# Survival of fluorine atoms under simultaneous wall and three-body recombination

Dear colleague,

Fluorine atoms carried in argon from a remote source to a chamber are lost in two ways: singly at the wall of the line, and in pairs in the gas. With wall-loss rate $k$, pair-loss coefficient $b$ and inlet density $n_0$, the density left after a transit time $t$ is

$$n(t)=\frac{n_0\,e^{-kt}}{1+\dfrac{b\,n_0}{k}\left(1-e^{-kt}\right)},\qquad b=2k_3M .$$

Below I derive this from the particle balance, split the loss between wall and gas, and show how your outlet readings yield $k$ and $b$ separately.

## Premises and conventions

1. The line is a straight round tube of inner radius $R$ and cross-section $A=\pi R^2$, in steady state. The coordinate $z$ runs from the inlet, $z=0$, to the outlet, $z=L$.
2. The atom density $n$ is uniform over each cross-section. Atoms move along $z$ with the flow, and axial diffusion is left out.
3. Pressure $p$ and temperature $T$ are uniform and the gas is ideal, so the total number density $M=p/(k_BT)$ is constant.
4. An atom that strikes the wall is lost with probability $\gamma\ll1$, the same everywhere and at every $n$. The atoms near the wall have a Maxwellian velocity distribution at temperature $T$. Atoms lost at the wall return to the gas as F$_2$.
5. In the gas the reaction is F + F + X → F$_2$ + X, where X is any gas particle. The coefficient $k_3$ counts reaction events: their number per volume and time is $k_3Mn^2$, with the same $k_3$ for every X.
6. No other process makes or consumes F atoms in the line.
7. The atoms are dilute: $x_0=n_0/M\ll1$.

## The two loss rates

**Wall.** Let $v$ be the velocity component towards the wall and $m$ the mass of an atom. The number of atoms striking unit area per unit time is

$$n\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{n\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}},$$

where $\bar v$ is the mean speed. A fraction $\gamma$ of these atoms is lost. A slice of length $dz$ has wall area $2\pi R\,dz$ and volume $\pi R^2dz$, so the wall loss per unit volume is

$$\frac{2\pi R\,dz}{\pi R^2\,dz}\;\frac{\gamma n\bar v}{4}=kn,\qquad k=\frac{\gamma\bar v}{2R}.$$

No further factor of 2 enters here, because $\gamma$ counts lost atoms and not molecules formed.

**Gas.** Each event removes two atoms. The atom loss per unit volume is therefore $2k_3Mn^2=bn^2$, with $b=2k_3M$. If you use a coefficient $k_3'$ defined by the atom loss itself, $k_3'Mn^2$, then $k_3'=2k_3$ and $b=k_3'M$.

The total loss of atoms per unit volume and time is

$$\ell=kn+bn^2 .$$

## From the particle balance to the rate equation

Let $u$ be the flow velocity averaged over the cross-section. Since $n$ is uniform there, the atom flow through the section is $nuA$, whatever the radial shape of the velocity profile. In steady state the flow into a slice minus the flow out equals the loss inside it:

$$\frac{d(nu)}{dz}=-\ell .$$

Recombination also lowers the total number of particles. Two lost atoms become one molecule, in the gas as well as at the wall, so that

$$\frac{d(Mu)}{dz}=-\frac{\ell}{2}.$$

Because $M$ is constant, this gives $du/dz=-\ell/(2M)$. Expanding the derivative in the atom balance and writing $x=n/M$, you find

$$u\,\frac{dn}{dz}=-\ell-n\frac{du}{dz}=-\ell\left(1-\frac{x}{2}\right).$$

The velocity follows by subtracting half the atom balance from the total balance. The right-hand sides cancel, and $(M-n/2)\,u$ is constant along the line. With $u_0$ the inlet velocity,

$$u=u_0\,\frac{1-x_0/2}{1-x/2}.$$

Inserting this and using $t=z/u_0$ as the variable gives

$$\frac{dn}{dt}=-g\,(kn+bn^2),\qquad g=\frac{(1-x/2)^2}{1-x_0/2}.$$

The right-hand side is negative while $n>0$, so $n$ falls along the line and $0\le x\le x_0$. The factor $g$ is then confined to

$$1-\frac{x_0}{2}\;\le\; g\;\le\;\frac{1}{1-x_0/2}.$$

Both bounds tend to 1 as $x_0\to0$. The dilute premise sets $g=1$ and $u=u_0$, which is the condition of constant velocity at constant total density:

$$\frac{dn}{dt}=-kn-bn^2,\qquad n(0)=n_0,\qquad t=\frac{z}{u}.$$

## Solving the rate equation

The equation is nonlinear in $n$ but linear in $y=1/n$. As long as $n>0$,

$$\frac{dy}{dt}=-\frac{1}{n^2}\frac{dn}{dt}=\frac{k}{n}+b=ky+b .$$

Multiply by $e^{-kt}$ and collect the terms in $y$:

$$\frac{d}{dt}\left(y\,e^{-kt}\right)=b\,e^{-kt}.$$

Integrate from 0 to $t$, with $y(0)=1/n_0$:

$$y\,e^{-kt}=\frac1{n_0}+\frac bk\left(1-e^{-kt}\right).$$

Multiplying by $e^{kt}$ gives the reciprocal density,

$$\frac1{n(t)}=\frac{e^{kt}}{n_0}+\frac bk\left(e^{kt}-1\right),$$

and inverting it gives the density stated at the start.

The division by $n^2$ needs $n>0$. Suppose $n$ first reached zero at some finite time. Then $1/n$ would grow without bound as that time was approached, whereas the expression just found stays finite at every finite $t$. Hence $n$ remains positive, and the solution holds for all $t\ge0$.

The surviving fraction is

$$S(t)=\frac{n(t)}{n_0}=\frac{e^{-kt}}{Q(t)},\qquad Q(t)=1+\beta\left(1-e^{-kt}\right),\qquad \beta=\frac{bn_0}{k}.$$

The number $\beta$ is the ratio of gas loss to wall loss at the inlet, $bn_0^2/(kn_0)$.

**What the dilute premise costs.** If $g$ is kept, define a stretched time $s=\int_0^t g\,dt'$. Then $dn/ds=-kn-bn^2$, which is the equation just solved, and the surviving fraction is $S(s)$. The bounds on $g$ place $s$ between $(1-x_0/2)\,t$ and $t/(1-x_0/2)$. Since $S$ decreases with its argument,

$$S\!\left(\frac{t}{1-x_0/2}\right)\le S_{\text{variable }u}\le S\!\left(\Bigl(1-\frac{x_0}{2}\Bigr)t\right).$$

You can therefore evaluate the same formula twice to bracket the effect of the changing velocity.

## One loss at a time, and both together

For $b\to0$ the denominator $Q$ becomes 1, and the wall alone gives $S_w=e^{-kt}$. For $k\to0$ we have $(1-e^{-kt})/k\to t$, and the gas alone gives

$$S_g=\frac{1}{1+bn_0t}.$$

The combined survival is not the product of these two. Write it as

$$S=\frac{e^{-kt}}{1+bn_0\theta},\qquad \theta=\frac{1-e^{-kt}}{k}=\int_0^t e^{-kt'}dt' .$$

For $k>0$ and $t>0$ the integrand is below 1 after the start, so $\theta<t$ and

$$S>S_wS_g .$$

The reason lies in the quadratic term. The wall thins out the atoms along the way, and fewer atoms form fewer pairs. Multiplying the separate survivals charges the gas reaction with atoms that the wall has already taken.

## Where the atoms go

To divide the loss, integrate each term of the rate equation. The derivative of the denominator is $dQ/dt=bn_0e^{-kt}$, and therefore

$$n=\frac{n_0e^{-kt}}{Q}=\frac1b\,\frac{1}{Q}\frac{dQ}{dt}.$$

Since $Q(0)=1$, the fraction of the inlet atoms lost at the wall is

$$f_w=\frac1{n_0}\int_0^t kn\,dt'=\frac{k}{bn_0}\ln Q(t)=\frac{\ln Q(t)}{\beta}.$$

Integrating the whole rate equation and dividing by $n_0$ gives $1-S=f_w+f_g$. The fraction lost in the gas is thus

$$f_g=1-S-\frac{\ln Q(t)}{\beta}.$$

## What your outlet readings tell

Hold $p$, $T$, $u$ and the line fixed, and vary the inlet density. The reciprocal form of the solution is a straight line in $1/n_0$:

$$\frac{1}{n(t)}=\frac{a}{n_0}+\frac{1}{n_{\max}},\qquad a=e^{kt},\qquad \frac1{n_{\max}}=\frac bk\left(e^{kt}-1\right).$$

The slope $a$ contains the wall loss alone. From slope and intercept you obtain

$$k=\frac{\ln a}{t},\qquad b=\frac{\ln a}{(a-1)\,t\,n_{\max}},\qquad \gamma=\frac{2Rk}{\bar v},\qquad k_3=\frac{b}{2M}.$$

This needs absolute densities. If both densities are known up to one common factor $c$, so that you read $cn$ and $cn_0$, the slope is unchanged. The intercept becomes $1/(cn_{\max})$, so $k$ survives the missing calibration and $b$ does not.

The first term on the right of the straight line is positive. Hence $n(t)<n_{\max}$ for every inlet density within the premises: pair recombination sets a ceiling on the outlet density. Doubling the inlet density multiplies the outlet density by

$$\frac{2\,Q}{2Q-1},$$

because $Q-1$ is proportional to $n_0$ and doubles with it. For $Q>1$ this factor lies between 1 and 2.

## Illustration: dilute F in Ar in an alumina line

Take a pressure of 10 Torr, a gas temperature of 300 K and an inlet atom fraction $x_0$ = 0.01. The line has an inner radius of 2 cm and a length of 1 m, and the mean flow velocity is 2 m/s. The atomic mass is 18.998 amu. For the alumina wall I assume $\gamma$ = 10⁻⁴, and for the gas reaction I assume $k_3$ = 5 × 10⁻³⁴ cm$^6$/s. The results below belong to this model line, since they rest on these two assumed parameters.

The total density is $M=p/(k_BT)$ = 3.22 × 10¹⁷ cm$^{-3}$, and the inlet density is $n_0=x_0M$ = 3.22 × 10¹⁵ cm$^{-3}$. The transit time is $t=L/u$ = 0.500 s.

The mean speed of the atoms is $\bar v$ = 578 m/s. The wall-loss rate follows as $k=\gamma\bar v/(2R)$ = 1.45 s$^{-1}$. The pair-loss coefficient is $b=2k_3M$ = 3.22 × 10⁻¹⁶ cm$^3$/s, which gives $bn_0$ = 1.04 s$^{-1}$ at the inlet.

The dimensionless quantities are then $kt$ = 0.723, $\beta$ = 0.717 and $Q$ = 1.37. They give these results:

| Quantity | Value |
|---|---|
| Surviving fraction $S$ | 0.355 |
| Fraction lost at the wall, $f_w$ | 0.438 |
| Fraction lost in the gas, $f_g$ | 0.207 |
| Survival with wall loss alone, $S_w$ | 0.485 |
| Survival with gas loss alone, $S_g$ | 0.659 |
| Product $S_wS_g$ | 0.320 |

The outlet density is $n$ = 1.14 × 10¹⁵ cm$^{-3}$, below the ceiling $n_{\max}$ = 4.24 × 10¹⁵ cm$^{-3}$. In this model line the wall takes more atoms than the gas reaction, and the product of the separate survivals lies below the combined value, as the inequality requires.

How does the survival fall with the length of the line, and how well does the product of the separate survivals follow it? The plot shows $S$, $S_w$, $S_g$ and $S_wS_g$ against $L$, with the pressure held at 10 Torr, the temperature at 300 K, the inlet atom fraction at 0.01, the inner radius at 2 cm, the flow velocity at 2 m/s, and the assumed $\gamma$ and $k_3$ unchanged. Beyond the inlet, the combined survival lies below both single-loss curves but above their product.

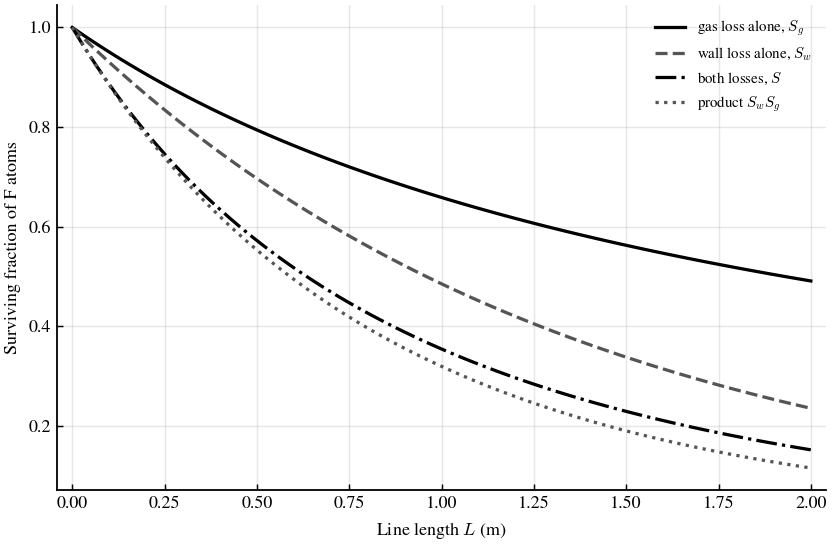

The changing flow velocity moves the surviving fraction within the bracket from 0.3530 to 0.3562. Doubling the inlet atom fraction at the same pressure, temperature and velocity raises the outlet density by a factor of 1.58.